## Inferring field, doping and mobility from three readings on a SiC Schottky diode

**Question**

I am modelling an n-type 4H-SiC Schottky diode rated at 1200 V. Its drift layer is uniformly doped and just thick enough to be fully depleted when breakdown starts. These readings were made for the exercise and rounded as data are, with independent standard uncertainties:

- total junction voltage at breakdown: $V_B$ = 1250 ± 10 V
- capacitance per area at a total junction voltage $V_1$ = 100 V: $C_1$ = 2.76 ± 0.03 nF/cm²
- specific resistance of the drift layer alone: $R$ = 7.4 × 10⁻⁴ ± 2 × 10⁻⁵ Ω cm²

Both voltages include the built-in potential, and $V_1$ is taken as exact. For the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ I assume $\varepsilon_r$ = 10.

How do I get the critical field $E_c$, the donor density $N$, the layer thickness $W$ and the electron mobility $\mu$? And may I combine the errors of $V_B$ and $E_c$ in quadrature when I compute $\mu$ from $R=4V_B^2/(\varepsilon\mu E_c^3)$?

---

**Answer**

Quadrature on $V_B$ and $E_c$ is wrong here, because your $E_c$ is itself computed from $V_B$. Express each unknown through the raw readings first, then propagate the errors.

### The forward model

Let $x$ run from the metal into the semiconductor, let $E$ be the magnitude of the field, and let $q>0$ be the elementary charge. I use the depletion approximation with fully ionised donors: the charge density is $qN$ down to depth $w$ and zero beyond. Gauss's law gives

$$E(x)=\frac{qN}{\varepsilon}(w-x),\qquad V=\int_0^w E\,dx=\frac{qNw^2}{2\varepsilon}.$$

Breakdown is the condition $E(0)=E_c$. With $w=W$ at that point,

$$W=\frac{2V_B}{E_c},\qquad N=\frac{\varepsilon E_c^2}{2qV_B}.$$

In forward conduction, take the whole thickness $W$ as neutral, with electron density $N$ and constant mobility. Then

$$R=\frac{W}{q\mu N}=\frac{4V_B^2}{\varepsilon\mu E_c^3}.$$

This is the unipolar limit for a non-punch-through layer. Its denominator, $B=\varepsilon\mu E_c^3$, is Baliga's figure of merit.

### Inverting it

The depletion charge per area is $qNw=\sqrt{2q\varepsilon NV}$. Its derivative with respect to $V$ is the capacitance per area, $C=\varepsilon/w$. At $V_1$ this gives

$$N=\frac{2V_1C_1^2}{q\varepsilon}.$$

Insert this $N$ into the breakdown condition:

$$E_c=\sqrt{\frac{2qNV_B}{\varepsilon}}=\frac{2C_1\sqrt{V_1V_B}}{\varepsilon},\qquad W=\frac{\varepsilon}{C_1}\sqrt{\frac{V_B}{V_1}}.$$

The resistance then fixes the mobility:

$$\mu=\frac{W}{qNR}=\frac{\varepsilon^2V_B^{1/2}}{2RC_1^3V_1^{3/2}}.$$

In the product $\varepsilon\mu E_c^3$ both the capacitance and the permittivity cancel:

$$B=\frac{4V_B^2}{R}.$$

### Carrying the errors through

Every result is a product of powers, so its logarithm is linear in the logarithms of the readings. Write $u_V,u_C,u_R$ for the relative standard uncertainties of $V_B,C_1,R$. To first order, a result proportional to $V_B^aC_1^bR^c$ has

$$u^2=a^2u_V^2+b^2u_C^2+c^2u_R^2.$$

The table lists the exponents and the results. The last column holds $\varepsilon$ fixed.

| Result | $V_B$ | $C_1$ | $R$ | $\varepsilon$ | Value | $u$ |
|---|---|---|---|---|---|---|
| $N$ | 0 | 2 | 0 | −1 | 1.07 × 10¹⁶ cm⁻³ | 2.2 % |
| $E_c$ | 1/2 | 1 | 0 | −1 | 2.20 × 10⁶ V/cm | 1.2 % |
| $W$ | 1/2 | −1 | 0 | 1 | 11.3 µm | 1.2 % |
| $\mu$ | 1/2 | −3 | −1 | 2 | 891 cm²/(V s) | 4.3 % |
| $B$ | 2 | 0 | −1 | 0 | 8.45 × 10⁹ W/cm² | 3.1 % |

So $\mu$ = 891 ± 38 cm²/(V s). The largest contribution to this uncertainty comes from the capacitance, through its exponent −3. Evaluating the full power law with $C_1$ raised by one standard uncertainty changes $\mu$ by −3.19 %; the linear term gives −3.26 %.

### What goes wrong with your quadrature

From $\mu=4V_B^2/(\varepsilon E_c^3R)$, independent errors in $V_B$ and $E_c$ would give

$$4u_V^2+9\left(u_C^2+\tfrac14u_V^2\right)+u_R^2=\tfrac{25}{4}u_V^2+9u_C^2+u_R^2.$$

But $E_c\propto V_B^{1/2}$, so the covariance of $\ln V_B$ and $\ln E_c$ is $u_V^2/2$. It adds

$$2\cdot2\cdot(-3)\cdot\frac{u_V^2}{2}=-6u_V^2,$$

which leaves the correct coefficient, $1/4$. For your readings, the quadrature gives 4.7 % instead of 4.3 %.

The two curves start together and separate as the uncertainty of $V_B$ grows, with the quadrature rising much faster than the correct result. Both give the relative standard uncertainty of $\mu$, with $V_B$ = 1250 V, $u_C$ = 1.1 % and $u_R$ = 2.7 % held fixed. At your uncertainty of 10 V, marked by the vertical line, the gap is still small.

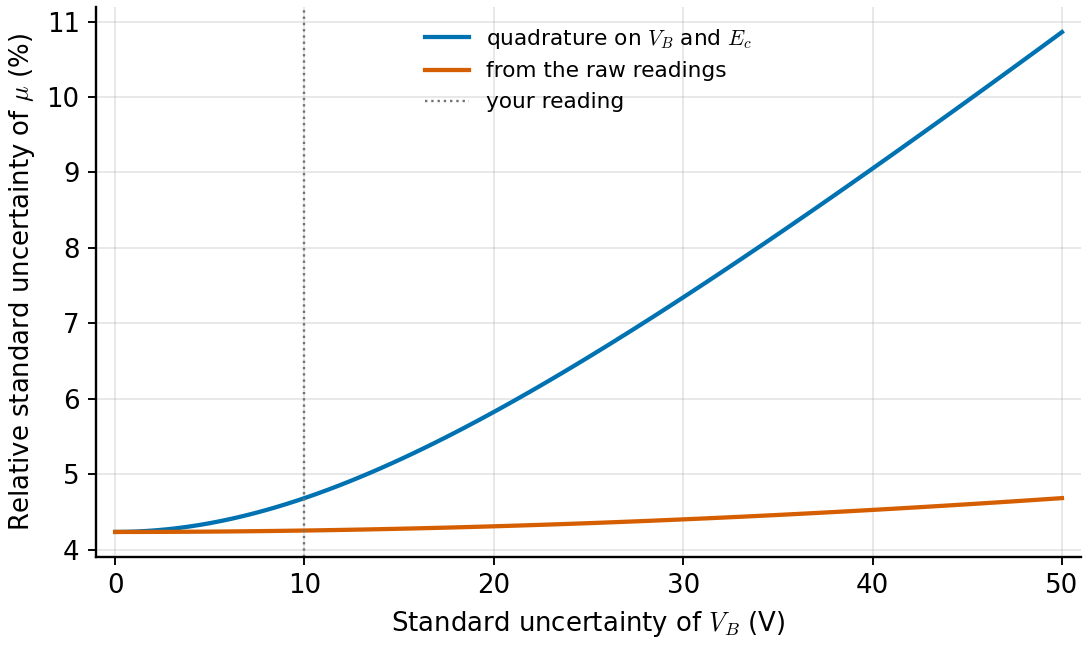

### What the inference depends on

An error in the assumed permittivity is common to all the results and follows the $\varepsilon$ column: a relative error $\delta$ in $\varepsilon$ shifts $\mu$ by $2\delta$ to first order and leaves $B$ unchanged. The values of $N$, $E_c$, $W$ and $\mu$ therefore belong to the model with your assumed $\varepsilon_r$.

Three readings fix the three independent parameters $N$, $E_c$ and $\mu$, so they leave no residual with which to test the model. An independent measurement of the layer thickness would supply one, by comparison with the inferred $W$.